Angle-resolved photoemission picks out electrons by their wavevector k and reports one band energy at a time. Calorimetry yields a heat of formation, which has no k in it: the band enters only as a sum over all its occupied states, one term among several in the total energy. To get from the first kind of quantity to the second, one must average over the Brillouin zone. In the 1970s Chadi and Cohen, then Monkhorst and Pack, showed how few wavevectors this can take. Here is their idea at work on the filled lower band of a model two-band insulator on a body-centred cubic lattice.

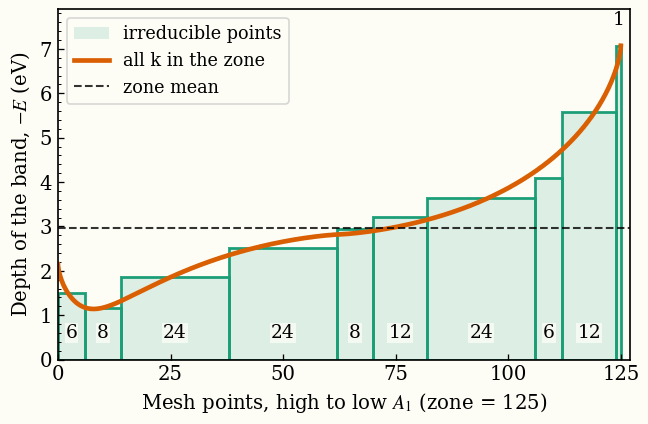

The horizontal axis is a share of the zone, ordered by $A_1$, the sum of $\cos(\mathbf{k}\cdot\mathbf{R})$ over the eight nearest lattice vectors $\mathbf{R}$. A regular mesh of 125 points falls into ten classes by symmetry. Each class needs one calculation, which sets the height of a step; the number of equivalent points sets its width. Area divided by 125 is therefore an average energy, and twice that average is the band's contribution per cell, with two electrons in each state: about −6 eV on the model's energy scale.

The two experiments would give the same states very different prominence. A photoemission study would prize the band bottom, the narrow sliver at the far right, because it fixes the band width. In the average that sliver adds only $7.1/125 \approx 0.06$ eV. Its neighbour matters far more. Measured from the dashed mean, the neighbour's excess area is about $12 \times 2.6 \approx 31$ eV, against roughly 4 eV for the sliver. The other three steps that rise above the line supply about 26 eV between them. So some tenth of the zone provides more than half of the excess that balances the shallow states on the left.

The widths are as important as the heights. Averaging the ten heights without them gives 3.36 eV; compare that with the dashed line.

Now follow the orange curve across the leftmost step. It starts well above the flat top and ends well below it, yet the weighted mean of all ten steps misses the zone mean by less than 2 meV. The accuracy doesn't come from matching the curve locally. A band energy is periodic in k and can be written as a sum of cosine waves; on this mesh the slowly varying ones average to exactly zero, as they do over the full zone. Only rapid waves are miscounted, and in a smooth, filled band these are weak.

That condition is worth checking before borrowing a mesh from someone else's calculation. In a metal, occupation stops abruptly at the Fermi surface, the rapid waves are stronger, and many more points are usually needed.

Timing: a run of the calculation behind this took 0.18 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
